**Question: what pair force do I add to the mesh force, and when does it matter?**

I am simulating holes and ionised boron acceptors in germanium by Monte Carlo. My mesh resolves the potential $q\,\mathrm{erf}(ar)/(4\pi\varepsilon r)$ of each charge $q$. Which short-range force is missing, and how does it scale with separation, splitting parameter, permittivity, charge and doping?

**Answer**

Take point charges in an unbounded, uniform, isotropic dielectric, with the mesh potential resolved exactly. Let $F>0$ mean repulsion and $K=q_iq_j/(4\pi\varepsilon)$. The missing force is the full Coulomb force minus the mesh force:

$$F=\frac{K}{r^2}+K\frac{d}{dr}\frac{\mathrm{erf}(ar)}{r}
=K\left[\frac{\mathrm{erfc}(ar)}{r^2}+\frac{2a}{\sqrt\pi}\frac{e^{-a^2r^2}}{r}\right].$$

For like charges $q$, $K=q^2/(4\pi\varepsilon)$. For a hole and an ionised acceptor, $K=-e^2/(4\pi\varepsilon)$, so the added force is attractive.

**Dimensional analysis**

$K$ has dimension force × length², and $ar$ is dimensionless. With $x=ar$,

$$F=\frac{K}{r^2}S(x),\qquad S=\mathrm{erfc}\,x+\frac{2x}{\sqrt\pi}e^{-x^2}.$$

Since $S'=-4x^2e^{-x^2}/\sqrt\pi$, $S$ falls monotonically from 1 to 0. It is the fraction of the Coulomb force supplied by the pair term.

**Limits**

- **Small $r$ at fixed $a$, or small $a$ at fixed $r$:** expanding both terms gives
$$S=1-\frac{4x^3}{3\sqrt\pi}+\frac{4x^5}{5\sqrt\pi}+O(x^7).$$
The pair term tends to the full Coulomb force, while the mesh force tends to $4Ka^3r/(3\sqrt\pi)$.
- **Large $r$ at fixed $a$, or large $a$ at fixed $r$:** the expansion of $\mathrm{erfc}$ gives
$$S=\frac{2x}{\sqrt\pi}e^{-x^2}\left[1+\frac1{2x^2}+O(x^{-4})\right].$$
- **Charge and permittivity:** $F\propto q_iq_j/\varepsilon$ at every value, with no correction and no crossover. The mesh force has the same factor, so the split does not shift.

**Crossovers**

Mesh and pair forces are equal at $S=1/2$, or $x_h=$ 1.09. For a force tolerance $\delta=$ 0.01, relative to $|K|/r^2$:

- Integrating $-S'\le4x^2/\sqrt\pi$ gives $1-S\le4x^3/(3\sqrt\pi)$. Hence the bare Coulomb force suffices as the pair term for $x\le x_s=(3\sqrt\pi\,\delta/4)^{1/3}=$ 0.237.
- The pair term can be dropped for $x\ge x_c$, where $S(x_c)=\delta$ and $x_c=$ 2.38.

All three radii scale as $1/a$.

The pair and mesh curves cross at $x_h=$ 1.09, and beyond it the pair force falls away steeply while the mesh force approaches the full Coulomb force. Plotted against $x=ar$ are the magnitudes of all three forces in units of $|K|a^2$, which makes the curves independent of charge, permittivity and splitting parameter. The outer vertical lines mark $x_s$ and $x_c$ for $\delta=$ 0.01.

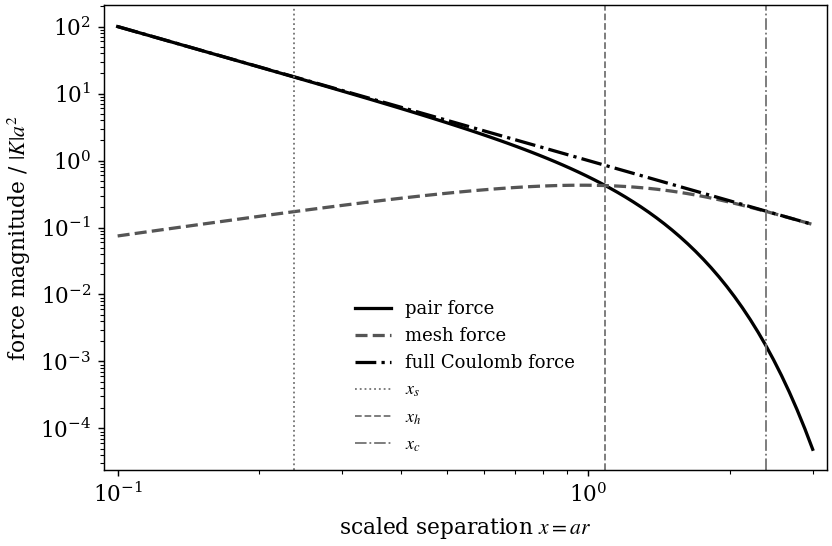

**Numbers for germanium**

I use the static dielectric constant 16.2 at 300 K (compiled value, Ioffe Institute) and an assumed splitting length $1/a=$ 2 nm. Then $x_s/a=$ 0.474 nm, $x_h/a=$ 2.18 nm and $r_c=x_c/a=$ 4.76 nm. For a hole and an acceptor, the model gives:

| $r$ (nm) | $S$ | Pair force (meV/nm) | Mesh force (meV/nm) |
|---|---|---|---|
| 0.4 | 0.994 | −552 | −3.26 |
| 2 | 0.572 | −12.7 | −9.50 |
| 6 | 4.40 × 10⁻⁴ | −0.00109 | −2.47 |

**Doping**

Let acceptors of density $n$ be placed independently and uniformly, and take the hole positions as independent of the acceptor positions. The number within $r_c$ of a hole is then Poisson distributed with mean $\nu=4\pi nr_c^3/3$, and the chance of at least one is

$$P=1-e^{-\nu}.$$

For small $\nu$, $P=\nu-\nu^2/2+O(\nu^3)$. For large $\nu$, $P$ approaches 1 with the correction $-e^{-\nu}$. The crossover $\nu=1$ lies at $n_*=3/(4\pi r_c^3)=$ 2.21 × 10¹⁸ cm⁻³.

At $n=$ 10¹⁸ cm⁻³, $\nu=$ 0.453 and $P=$ 0.364. At fixed $n$ and $\delta$, $\nu\propto a^{-3}$: halving $a$ multiplies the mean number of acceptor pair evaluations per hole by 8.